# Resolvable spots of a scanning mirror: comments on the constant aperture

A flat circular mirror of diameter $D$ tilts mechanically between $-\theta_0$ and $+\theta_0$. It is lit uniformly by parallel light of wavelength $\lambda$. For small angles and near-normal incidence, the number of resolvable spots is

$$N_0=\frac{4\theta_0 D}{\kappa\lambda},\qquad J_1(\pi\kappa)=0,$$

where $\pi\kappa$ is the first positive zero of the Bessel function $J_1$, so $\kappa$ = 1.22. Angles in formulas are in radians. $N$ counts Rayleigh spacings; if spots sit on both ends of the scan, there are $\lfloor N\rfloor+1$ of them.

The comments below examine one assumption: that the light meets the mirror at its full width $D$ throughout the scan.

**Comment 1, on "the beam turns by twice the tilt".** Let $\mathbf n$ be the mirror normal and $\mathbf s$ the unit vector from the mirror towards the source. The reflected direction is

$$\mathbf r=2(\mathbf n\cdot\mathbf s)\,\mathbf n-\mathbf s .$$

Let $\mathbf t=d\mathbf n/d\theta$, a unit vector in the mirror plane, perpendicular to the tilt axis. Differentiating at fixed $\mathbf s$ gives

$$\frac{d\mathbf r}{d\theta}=2(\mathbf t\cdot\mathbf s)\,\mathbf n+2(\mathbf n\cdot\mathbf s)\,\mathbf t .$$

The part along the mirror plane is $2(\mathbf n\cdot\mathbf s)\,\mathbf t$. Comment 2 shows that this part sets the resolution.

**Comment 2, on "the Rayleigh angle is $\kappa\lambda/D$".** Take a mirror point $\boldsymbol\rho$ and an outgoing direction $\mathbf r'$ near $\mathbf r$. With $k=2\pi/\lambda$, the phase collected through this point is $-k(\mathbf s+\mathbf r')\cdot\boldsymbol\rho$. Since $\mathbf s+\mathbf r$ is parallel to $\mathbf n$, it drops out against $\boldsymbol\rho$, and the phase becomes $-k(\mathbf r'-\mathbf r)\cdot\boldsymbol\rho$.

For a change of direction made by tilting, the component of $\mathbf r'-\mathbf r$ in the mirror plane lies along $\mathbf t$. Call it $q$. In scalar far-field diffraction, the amplitude is then an integral over a disc:

$$A(q)\propto\int_{-1}^{1}2\sqrt{1-\xi^2}\,\cos(u\xi)\,d\xi=\frac{2\pi J_1(u)}{u},\qquad u=\frac{\pi qD}{\lambda}.$$

The first dark point is at $q=\kappa\lambda/D$. The disc is circular in its own plane, so no elliptical projection is needed. The aluminium coating enters through the premise that its reflection coefficient is the same at every point of the mirror; it then factors out of the integral and leaves the dark point in place.

**Comment 3, where the assumption enters.** By the Rayleigh criterion, the next spot is centred on the first dark point of the present one. To first order in the tilt step $\Delta\theta$, Comment 1 gives $q=2(\mathbf n\cdot\mathbf s)\Delta\theta$, hence

$$\Delta\theta=\frac{\kappa\lambda}{2D\,(\mathbf n\cdot\mathbf s)} .$$

Setting $\mathbf n\cdot\mathbf s=1$ makes every step equal. Dividing the range $2\theta_0$ by that step gives $N_0$. This replacement is the assumption: it sets the cosine of the incidence angle to one at every tilt.

**Comment 4, dropping it.** Keep $\mathbf n\cdot\mathbf s$, positive throughout the scan, and count the steps as a continuous quantity:

$$N=\frac{2D}{\kappa\lambda}\,\mathbf s\cdot\int_{-\theta_0}^{\theta_0}\mathbf n\,d\theta .$$

With $\mathbf n_0$ and $\mathbf t_0$ the values at rest, $\mathbf n=\mathbf n_0\cos\theta+\mathbf t_0\sin\theta$. The sine part integrates to zero and the cosine part to $2\sin\theta_0\,\mathbf n_0$. If $\alpha$ is the incidence angle at rest, $\mathbf s\cdot\mathbf n_0=\cos\alpha$ and

$$N=\frac{4D\cos\alpha\,\sin\theta_0}{\kappa\lambda}.$$

The direction from which the light is inclined, across the tilt axis or along it, does not matter for this total. Expanding to second order in the angles gives the first correction:

$$\frac{N}{N_0}\simeq1-\frac{\alpha^2}{2}-\frac{\theta_0^2}{6}.$$

**Comment 5, the size for a resist scanner.** Take $D$ = 2 mm and $\lambda$ = 405 nm, with an assumed tilt amplitude of 10° and an assumed rest incidence of 20°.

| Quantity | Value |
|---|---|
| Simple count $N_0$ | 2827 |
| Loss from $\alpha^2/2$ | 6.1 % |
| Loss from $\theta_0^2/6$ | 0.51 % |
| Count with first correction | 2640 |
| Count from the closed form | 2643 |

The first correction removes 187 spots. The closed form removes 184, so the higher orders give back 2.6.

The step in Comment 3 was itself taken to first order. For light inclined across the tilt axis, the next term in $q$ is smaller by the factor $\Delta\theta\tan i$, where $i$ is the incidence angle. At the end of the scan with the largest incidence, this factor is 0.0082 %, well below the correction being computed.

**Comment 6, why "small tilt" does not secure "near-normal".** Let the light be inclined across the tilt axis, with positive $\theta$ increasing the incidence angle, so that $\mathbf n\cdot\mathbf s=\cos(\alpha+\theta)$. The angle between the reflected ray and the direction to the source is $2(\alpha+\theta)$. It stays positive over the whole scan if $\alpha>\theta_0$. Keeping the source direction outside the reflected fan therefore requires an incidence angle larger than the tilt amplitude, and

$$N<\frac{4D\cos\theta_0\sin\theta_0}{\kappa\lambda}=\frac{2D\sin2\theta_0}{\kappa\lambda}.$$

Under this condition the incidence term $\alpha^2/2$ is more than three times the tilt term $\theta_0^2/6$. For the scanner above, the bound is 2770 spots.

**Comment 7, on equal steps.** The total in Comment 4 lets the tilt step vary across the scan. Suppose instead that the exposure points are equally spaced in tilt and that every neighbouring pair must meet the Rayleigh criterion. The largest $\Delta\theta$ then fixes the grid. For light inclined across the axis, with $0\le\alpha$ and $\alpha+\theta_0<\pi/2$, it occurs at $\theta=+\theta_0$:

$$N_{\rm eq}=\frac{4\theta_0D\cos(\alpha+\theta_0)}{\kappa\lambda}.$$

In the example this is 2448, a loss of 13.4 % against $N_0$.

For light inclined along the axis, $\mathbf n\cdot\mathbf s=\cos\alpha\cos\theta$. The same rule then gives

$$N_{\rm eq}'=\frac{4\theta_0D\cos\alpha\cos\theta_0}{\kappa\lambda},$$

or 2616 spots. The total $N$ is the same for both layouts, but the second distributes the steps more evenly. Its price follows from Comment 1: the component of $\mathbf r$ along the tilt axis stays at magnitude $\sin\alpha$, so for $\alpha\neq0$ the reflected rays sweep a cone instead of a plane.

Letting the largest $\Delta\theta$ fix the grid gives the two equal-step counts plotted here against the rest incidence $\alpha$, together with the total $N$ and the simple count $N_0$, for $D$ = 2 mm, $\lambda$ = 405 nm and a tilt amplitude of 10°. The equal-step counts coincide at $\alpha=0$ and separate as $\alpha$ grows. With light inclined along the axis the count stays just below $N$, while with light inclined across it the count falls much faster.

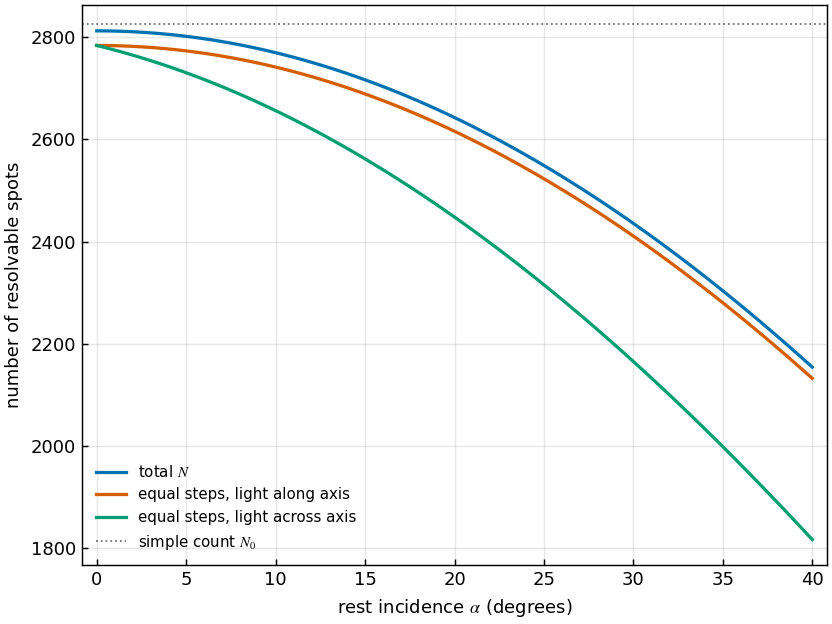

**Comment 8, on "whatever the focal length".** Let the following lens pass the whole beam, add no aberration and send each direction to its own point in the focal plane. The dark point of one spot and the centre of the next share a direction, so they share a point on the resist. Changing the focal length moves both together. The factor $\cos\alpha\,\sin\theta_0/\theta_0$ arises at the mirror, and under these premises no choice of focal length removes it.